The manuscript states that second-order perturbation theory gives the excitation energy from the singlet to the lower triplet to within 10% only if $|V|/|E_4-E_5|$ stays below about one third. The figure supports this limit for a different quantity, the shift of the triplet.

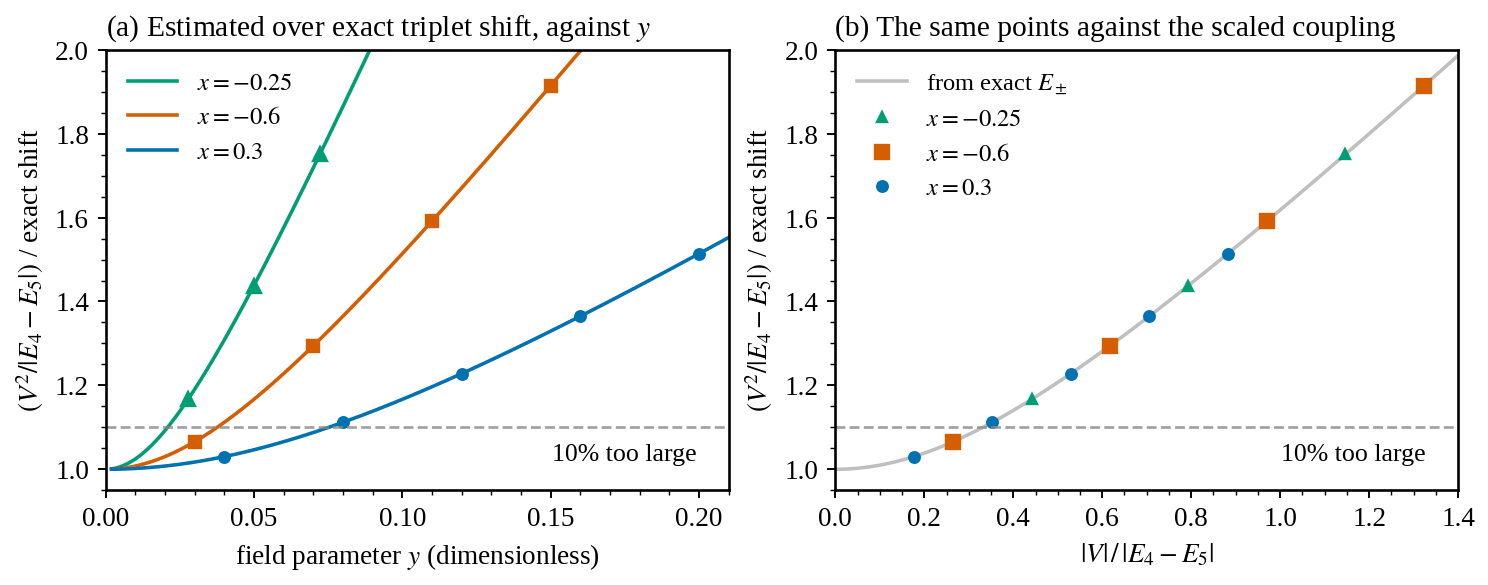

Here $E_4$ and $E_5$ are the energies of the two Pr$^{3+}$ triplets in a cubic field, and $V$ is the coupling that the additional T$_h$ term, of strength $y$, introduces between them. The model is confined to the $J=4$ multiplet. In panel (a) the curves meet the dashed line at values of $y$ that differ more than threefold, so $y$ alone sets no limit. In panel (b) all points fall on one curve, and its crossing with the dashed line does justify "one third", for the shift.

The excitation energy also depends on the singlet, which the coupling leaves in place and the figure doesn't show. Take $x=0.3$, where $x$ fixes the mix of fourth- and sixth-rank cubic fields, and let $W>0$ be the energy scale. Without coupling, the singlet lies $25.8W$ below the lower triplet.

- **Third blue marker, $y=0.12$.** The formula gives a shift of $8.1W$. Dividing by the marker's height leaves a true shift of about $6.6W$. The excitation energy is then estimated as $17.7W$ instead of $19.2W$, an error of only 8%, although the marker lies well above the dashed line.
- **Last blue marker, $y=0.20$.** The same steps, starting from $22.4W$, give $3.4W$ instead of about $11W$. The estimate is now wrong by a factor of three.

The error in the shift passes unchanged into the excitation energy, where it must be compared with the gap that remains. The authors should therefore give the uncoupled singlet–triplet distance for each $x$ and plot estimated over exact excitation energy. Until then, the one-third limit should be claimed for the triplet shift only.